# Residual proof-mass motion in a one-bit force-feedback limit cycle

## Statement

A one-bit feedback loop gives its proof mass the acceleration $+a_f$ or $-a_f$, held for each clock period $1/f_s$. In an idle limit cycle of $N$ samples ($N$ even), $N/2$ positive samples alternate with $N/2$ negative ones and form a square wave of period $T=N/f_s$. A free mass in periodic motion under this drive has the peak displacement, measured from its mean position,

$$X=\frac{a_fT^2}{32}=\frac{a_fN^2}{32f_s^2}.\tag{1}$$

The four-sample pattern $(+,+,-,-)$ gives $X=a_f/(2f_s^2)$.

**Premises.** The displacement $x$ relative to the frame obeys

$$\ddot x+\gamma\dot x+\omega_0^2x=ua_f\pm a_f,\tag{2}$$

where $\gamma$ is the damping rate, $\omega_0=2\pi f_0$ the angular resonance frequency, and $ua_f$ a steady inertial force per unit mass. The level $a_f$ is independent of $x$. The bit pattern is taken as given, the motion has its period, and $X$ denotes half the peak-to-peak travel. Equation (1) is the case $\gamma=\omega_0=u=0$.

## Question

A silicon micro-seismometer has $a_f$ = 2 m/s² and $f_s$ = 32 kHz and idles in the four-sample pattern. Treated as free, its mass oscillates at 8 kHz with amplitude $X_0$ = 0.977 nm. In which direction, and by how much, does the amplitude move under each of these separate changes?

1. The clock frequency is doubled.
2. The feedback level is doubled.
3. The idle cycle lengthens to six samples.
4. A steady input $u=1/2$ is balanced by the pattern $(+,-,-,-)$.
5. A spring is added, with an assumed model resonance $f_0$ = 1 kHz.
6. Viscous drag is added, with an assumed model rate $\gamma$ = 20000 s⁻¹.

## Answer by reasoning

The velocity swing is proportional to $a_fT$ and displaces the mass for a time proportional to $T$. Hence $X\propto a_fT^2$, which settles the first three changes.

**1. Faster clock.** The period halves, so the amplitude falls to a quarter.

**2. Stronger feedback.** Every velocity doubles at unchanged timing, so the amplitude doubles.

**3. Longer cycle.** The period grows by $3/2$, so the amplitude grows by $9/4$.

**4. Steady input.** The net positive acceleration is $3/2$ times as large but lasts half as long. The velocity swing falls to $3/4$ at unchanged period, and the amplitude falls with it.

**5. Spring.** A free mass moves in antiphase to its drive. The restoring force therefore points along the feedback force, and the amplitude rises. Keeping the fundamental of the square wave, of angular frequency $\Omega=2\pi/T$, gives the estimated factor $1/(1-\omega_0^2/\Omega^2)$.

**6. Drag.** Drag opposes the velocity, and the amplitude falls. The fundamental gives the estimated factor $(1+\gamma^2/\Omega^2)^{-1/2}$.

## Answer by calculation

Changes 1 to 3 follow from (1). For changes 4 to 6, the periodic solutions of (2) at fixed $a_f$ and $T$ give, respectively,

$$\frac{X}{X_0}=1-u^2,\qquad |u|<1,\tag{3}$$

$$\frac{X}{X_0}=\frac{2(\sec\theta-1)}{\theta^2},\qquad \theta=\frac{\omega_0T}{4}<\frac{\pi}{2},\tag{4}$$

$$\frac{X}{X_0}=\frac{2\ln\cosh\beta}{\beta^2},\qquad \beta=\frac{\gamma T}{4}.\tag{5}$$

Equation (3) assumes one positive and one negative run of samples per period. The assumed model parameters give $\theta$ = 0.196 and $\beta$ = 0.625.

| Change | Predicted $X/X_0$ | Calculated $X/X_0$ | $X$ (nm) |
|---|---|---|---|
| 1. Clock doubled | 1/4 | 0.250 | 0.244 |
| 2. Feedback doubled | 2 | 2 | 1.95 |
| 3. Six samples | 9/4 | 2.25 | 2.20 |
| 4. Steady input | 3/4 | 0.750 | 0.732 |
| 5. Spring | 1.0159 | 1.0163 | 0.992 |
| 6. Drag | 0.929 | 0.941 | 0.919 |

Every predicted sign is confirmed. In the model, the spring adds 1.6 % and the drag removes 5.9 %. Since (1) depends on $N$ and $f_s$ through their ratio, raising the clock to 48 kHz restores $X_0$ in the six-sample cycle.

The spring curve climbs away from the free-mass value faster than the drag curve falls below it. The plot shows $X/X_0$ from (4) against $\theta$ and from (5) against $\beta$, at fixed $a_f$ and $T$ with $u=0$, and marks the assumed values $\theta$ = 0.196 and $\beta$ = 0.625. The estimates from the fundamental lie slightly below the full results in both cases, but give the right direction throughout the range shown.

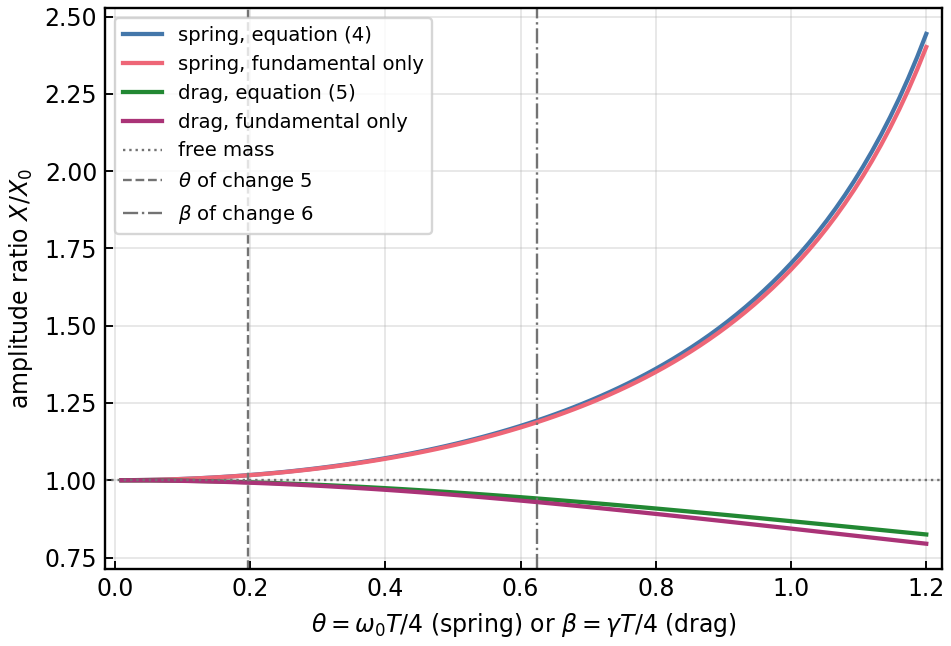

## Proof

**Free mass.** A periodic velocity requires zero mean acceleration. The positive run therefore lasts $(1-u)T/2$, with net acceleration $(1+u)a_f$, and the negative run lasts $(1+u)T/2$. The velocity is a triangular wave. Periodic displacement makes its mean zero, so it swings between $-V$ and $+V$, with

$$V=\frac{1}{2}\,(1+u)a_f\,\frac{(1-u)T}{2}.$$

The velocity is positive during half of each ramp, for a total time $T/2$. The travel between turning points is the area of this triangle, $VT/4$, and $X$ is half of it. Thus

$$X=\frac{a_f(1-u^2)T^2}{32},$$

which proves (3) and, at $u=0$, equation (1).

**Spring.** With $u=0$, let the drive be $+a_f$ for $|t|<T/4$, and continue the motion by $x(t+T/2)=-x(t)$. The pieces join if $x$ and $\dot x$ each take opposite values at $t=\pm T/4$. For $\gamma=0$,

$$x=\frac{a_f}{\omega_0^2}\left(1-\frac{\cos\omega_0t}{\cos\theta}\right)$$

solves (2), vanishes at both ends and has an odd velocity. Its turning point at $t=0$ gives $X=a_f(\sec\theta-1)/\omega_0^2$. Division by $X_0=a_f(T/4)^2/2$ yields (4). The second derivative of $\sec\theta$ is $\sec\theta\,(1+2\tan^2\theta)$, which exceeds 1 for $0<\theta<\pi/2$. Integrating twice from zero gives $\sec\theta-1>\theta^2/2$, so the spring raises the amplitude throughout this range.

**Drag.** For $\omega_0=0$, the solution on the same interval is

$$x=\frac{a_f}{\gamma^2}\left(\gamma t-1+\frac{e^{-\gamma t}}{\cosh\beta}\right).$$

At the ends, $x=\pm a_f(\beta-\tanh\beta)/\gamma^2$ and $\dot x=\pm(a_f/\gamma)\tanh\beta$, so the pieces join. The velocity vanishes once, at $\gamma t=-\ln\cosh\beta$, where $x=-(a_f/\gamma^2)\ln\cosh\beta$. Dividing its magnitude by $X_0$ yields (5). The second derivative of $\ln\cosh\beta$ is $1/\cosh^2\beta<1$ for $\beta>0$. Hence $\ln\cosh\beta<\beta^2/2$, and drag lowers the amplitude for every positive $\gamma$.

The ratios (4) and (5) tend to 1 as $\theta\to0$ and $\beta\to0$, so (1) is the limit of both a weak spring and weak drag.